# Cancelling thermal crosstalk in a mesh column

## Problem

A long column of interferometers in a silicon photonic mesh has one heater per interferometer, numbered by $n$. Treat the column as infinite. Heater $n$ produces the phase $\theta_n$ in its own interferometer and $\chi\theta_n$ in each of the two adjacent ones, with $\chi=$ 0.1. It reaches no others. Phases add, and $\theta_n$ is proportional to heater power, with an assumed $P_\pi=$ 20 mW for $\theta_n=\pi$ rad.

Every interferometer must sit at $\phi_b=$ 1.5 rad, except number 0, which must sit at $\phi_b+\Delta$ with $\Delta=$ 1.0 rad. Find the powers of heaters 0, ±1 and ±2.

## Solution

**Step 1: write the phase balance.** The total phase is

$$\phi_n=\theta_n+\chi(\theta_{n-1}+\theta_{n+1}).$$

By linearity, solve separately for the uniform bias and for the extra phase at $n=0$.

*Predict: what own phase does each heater need for the bias alone?*

All $\theta_n$ equal one value $\theta_b$, so $\phi_b=(1+2\chi)\theta_b$ and

$$\theta_b=\frac{\phi_b}{1+2\chi},$$

which is 1.25 rad.

**Step 2: find the response to a single target.** Let $G_n$ be the bounded solution for a unit target at $n=0$:

$$G_n+\chi(G_{n-1}+G_{n+1})=\delta_{n0}.$$

*Predict: what form does $G_n$ take away from $n=0$?*

The trial $G_n\propto\lambda^n$ gives $\chi\lambda^2+\lambda+\chi=0$. For $0<\chi<1/2$ its roots are $-r$ and $-1/r$, where

$$r=\frac{1-\sqrt{1-4\chi^2}}{2\chi}=\frac{2\chi}{1+\sqrt{1-4\chi^2}}<1.$$

Boundedness on both sides leaves $G_n=A(-r)^{|n|}$.

*Predict: which equation fixes $A$?*

The one at $n=0$ does: $A(1-2\chi r)=1$. Since $1-2\chi r=\sqrt{1-4\chi^2}$,

$$G_n=\frac{(-r)^{|n|}}{\sqrt{1-4\chi^2}}.$$

Shifting the target to site $j$ gives the inverse crosstalk matrix:

$$(C^{-1})_{ij}=\frac{(-r)^{|i-j|}}{\sqrt{1-4\chi^2}}.$$

Here $r=$ 0.1010 and $G_0=$ 1.021.

**Step 3: combine and convert to power.**

*Predict: do heaters ±1 and ±2 go above or below the bias power?*

The required own phases and powers are

$$\theta_n=\theta_b+\Delta\,G_n,\qquad P_n=P_\pi\,\frac{\theta_n}{\pi\ \text{rad}}.$$

| Heater | $\Delta\,G_n$ (rad) | $\theta_n$ (rad) | $P_n$ (mW) |
|---|---:|---:|---:|
| 0 | 1.0206 | 2.2706 | 14.46 |
| ±1 | -0.1031 | 1.1469 | 7.30 |
| ±2 | 0.0104 | 1.2604 | 8.02 |

The bias power is 7.96 mW. Heaters ±1 go below it to offset the extra phase that their interferometers receive when heater 0 is turned up. Heaters ±2 go above it to replace the phase lost when heaters ±1 are turned down.

The plot below shows these powers against $\chi$, with $\phi_b=$ 1.5 rad, $\Delta=$ 1.0 rad and $P_\pi=$ 20 mW held fixed. As $\chi$ grows, heaters ±1 drop ever further below the bias power and reach zero at $\chi=$ 0.40. Beyond that point the solution asks them for negative power, which a heater cannot supply.

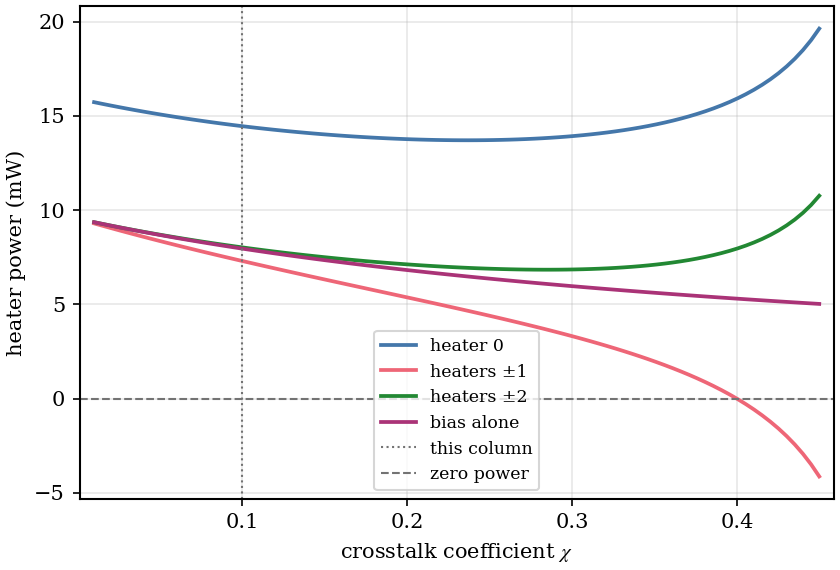

**Step 4: check the targets.**

*Predict: what should the balance return at $n=0$ and $n=1$?*

- At $n=0$: $\theta_0+2\chi\theta_1=$ 2.5000 rad, equal to $\phi_b+\Delta$.
- At $n=1$: $\theta_1+\chi(\theta_0+\theta_2)=$ 1.5000 rad, equal to $\phi_b$.

**Answer:** heater 0 needs 14.46 mW, heaters ±1 need 7.30 mW each, and heaters ±2 need 8.02 mW each. These are the model's powers for the assumed $P_\pi$.